Self-interstitial supersaturation needed to grow a stacking fault

An extrinsic stacking fault is an extra piece of {111} double layer inserted into the crystal. It grows by taking in self-interstitials, and each one it takes in enlarges both the faulted area and the dislocation that bounds it. The supersaturation has to pay for both.

Symbols and conventions

R is the radius of a circular fault. F is the fault free energy per area and τ the free energy of the bounding dislocation per length, both positive and constant. T is the absolute temperature and k the Boltzmann constant. C_I is the concentration of self-interstitials next to the fault. C_I* is their concentration in equilibrium with unfaulted, unstressed crystal at the same temperature and pressure. The crystal has the diamond structure with cubic lattice parameter a.

The result to be derived is that the fault grows only if

kT ln(C_I/C_I*) > A (F + τ/R), with A = √3 a²/8.

Cover the text below each question until you have an answer.

DERIVATION 1: FREE ENERGY OF THE WHOLE FAULT

Step 1. Count the atoms.

Predict: how much fault area does one atom supply?

Two shortest lattice vectors in a {111} plane are (a/2)[1, −1, 0] and (a/2)[1, 0, −1]. Their cross product is (a²/4)[1, 1, 1], so the surface cell has the area √3 a²/4. The diamond structure has two atoms per lattice point, so a double layer holds two atoms per surface cell. The area per atom is half the cell:

A = √3 a²/8.

A fault of n atoms therefore obeys πR² = nA.

Step 2. Find what one interstitial releases.

Interstitials in dilute solution have the chemical potential

μ_I = μ* + kT ln(C_I/C_I*).

At C_I = C_I* they are in equilibrium with the unfaulted crystal, so μ* is also the chemical potential of an atom in that crystal. An interstitial that becomes an ordinary crystal atom thus releases

Δμ = kT ln(C_I/C_I*).

Step 3. Add the costs.

Predict: which cost grows as R², and which as R?

The fault costs πR²F and its edge costs 2πRτ. Forming the fault from n interstitials changes the free energy by

ΔG(n) = −nΔμ + πR²F + 2πRτ.

Step 4. Add one more atom.

Treat n as continuous. From πR² = nA it follows that 2πR dR = A dn, so dR/dn = A/(2πR). Then

dΔG/dn = −Δμ + (2πRF + 2πτ) · A/(2πR)
= −Δμ + A(F + τ/R).

At constant temperature and pressure a spontaneous change lowers the free energy. Growth requires dΔG/dn < 0, which gives

kT ln(C_I/C_I*) > A(F + τ/R).

Step 5. Read the stability.

Predict: if a fault sits exactly at the threshold, is it stable?

Write ΔG as a function of R at fixed Δμ:

ΔG = πR²(F − Δμ/A) + 2πRτ.

For Δμ > AF this has a maximum at

R_c = τ/(Δμ/A − F).

The balance is unstable: a smaller fault shrinks and a larger one grows. For Δμ ≤ AF the slope in R is positive at every radius, so no fault grows.

DERIVATION 2: FORCES ON THE EDGE AND RATES OF EXCHANGE

This route starts from a short arc of the dislocation and from the traffic of single atoms. It uses neither the total free energy of the fault nor the logarithmic formula for μ_I.

Step 1. Find the forces that pull the edge inward.

Predict: the fault pulls on its edge with a force F per length. What does the curvature add?

Moving an edge element of length ds outward by dR creates the fault area ds dR and costs F ds dR. The fault therefore pulls inward with the force F per length.

Lengthening the line by dl costs τ dl in every direction, so the line pulls at each end of an arc with the force τ. For an arc of angle dθ the two pulls have the inward resultant 2τ sin(dθ/2), which tends to τ dθ for a small angle. The arc length is R dθ, so the inward force per length is τ/R. The total is

f = F + τ/R.

Step 2. Find the area swept per atom, this time from volume.

The cubic cell contains eight atoms, so the volume per atom is a³/8. The body diagonal √3 a spans three {111} double layers, so the inserted layer has the thickness a/√3. One atom extends the fault by

(a³/8)/(a/√3) = √3 a²/8 = A.

Step 3. Find the work for one atom.

Let one atom raise the radius from R₁ to R₂, so that π(R₂² − R₁²) = A. The work against the inward force is

w = ∫ (F + τ/r) 2πr dr, taken from R₁ to R₂
= πF(R₂² − R₁²) + 2πτ(R₂ − R₁).

Since R₂ − R₁ = A/[π(R₁ + R₂)], this becomes

w = A(F + τ/R), with R = (R₁ + R₂)/2.

Here R is the mean radius during the step.

Step 4. Let atoms come and go.

A fault of n atoms captures interstitials with the frequency βC_I. A fault of n + 1 atoms emits one with the frequency ε. Neither β nor ε depends on C_I.

Predict: which special concentration fixes ε without any model of the emission process?

Choose C_I = C_I*. Exchanging an atom between the solution and unfaulted crystal then costs nothing, so the step from n to n + 1 costs just w. In equilibrium the populations of the two sizes obey

p(n+1)/p(n) = exp(−w/kT).

Detailed balance makes the traffic equal in both directions:

βC_I* p(n) = ε p(n+1), hence ε = βC_I* exp(w/kT).

Step 5. Restore the supersaturation.

The fault grows across this pair of sizes if capture is more frequent than the reverse emission:

βC_I > βC_I* exp(w/kT).

The factor β cancels. Taking the logarithm and multiplying by kT gives

kT ln(C_I/C_I*) > w = A(F + τ/R),

the same condition as before.

WORKED CASE

Take a fault of radius R = 1000 nm at 1100 °C, which is T = 1373.15 K. The crystal is a model of a silicon wafer with three assumed parameters: a = 0.54 nm, F = 0.4 eV/nm² and τ = 30 eV/nm. The numbers below belong to this model.

Predict: which costs more per area at this radius, the fault or its edge?

Area per atom: A = 0.0631 nm²
Atoms in the fault: πR²/A = 4.98 × 10⁷
Edge term: τ/R = 0.0300 eV/nm²
Sum: F + τ/R = 0.430 eV/nm²
Threshold energy per atom: A(F + τ/R) = 27.1 meV
Thermal energy: kT = 118 meV

The edge term is smaller than F. The threshold ratio is

C_I/C_I* = exp[A(F + τ/R)/kT] = 1.258.

The model fault grows if the interstitial concentration exceeds its equilibrium value by more than 25.8 percent.

One atom changes the radius by A/(2πR) = 1.00 × 10⁻⁵ nm, with R the mean radius of the step.

Predict: does a fault of radius 100 nm need more or less supersaturation?

It needs more, because τ/R is larger. With the same parameters its threshold ratio is 1.453. For R → ∞ the edge term vanishes and the ratio falls to 1.238. At a fixed concentration between these last two values, the smaller fault shrinks while a sufficiently large one grows.

The fault radius R is varied in the plot, which shows the threshold ratio C_I/C_I* at 1100 °C with a = 0.54 nm, F = 0.4 eV/nm² and τ = 30 eV/nm held fixed. A fault grows if its radius and the concentration ratio give a point above the curve, and shrinks if the point lies below. As R increases, the curve falls steeply at first and then levels off towards the horizontal line, where only the cost of the faulted area remains.

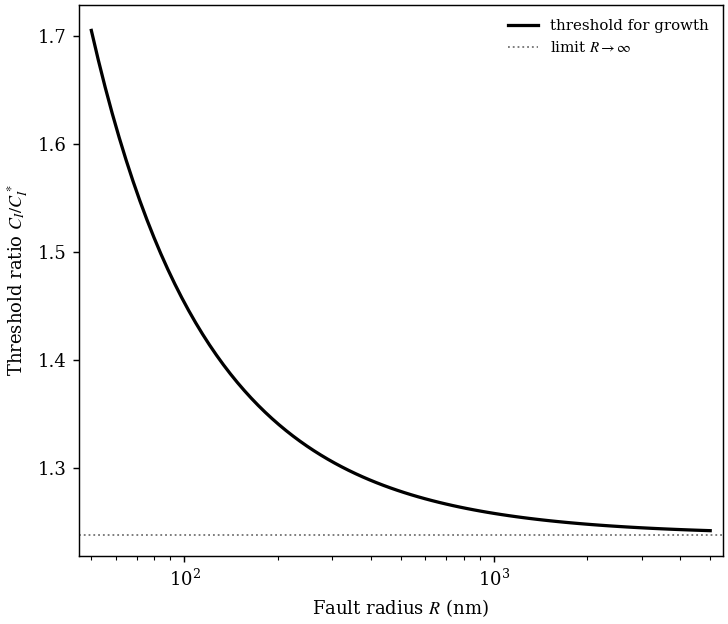

WHAT EACH ROUTE ASSUMES

Both routes assume:
- a circular extrinsic fault made of one complete {111} double layer;
- constant F and τ, with τ the same for every direction of the line;
- no applied stress and no other defect acting on the fault;
- atoms that enter and leave the fault as self-interstitials;
- no configurational entropy of the edge, so that each size counts as one state.

Derivation 1 also assumes:
- a dilute interstitial solution, which gives the logarithm in μ_I;
- constant temperature and pressure, so that a spontaneous change lowers the free energy;
- a number of atoms n that may be treated as continuous.
It needs no capture or emission frequency, and it gives the direction of change without a rate.

Derivation 2 also assumes:
- exchange by one interstitial at a time;
- a capture frequency proportional to C_I and an emission frequency independent of it;
- detailed balance at C_I*, with the same β and ε retained under supersaturation.
It keeps n discrete, and its R is the mean radius of the step. Since β cancels, the threshold does not depend on how fast the edge captures atoms.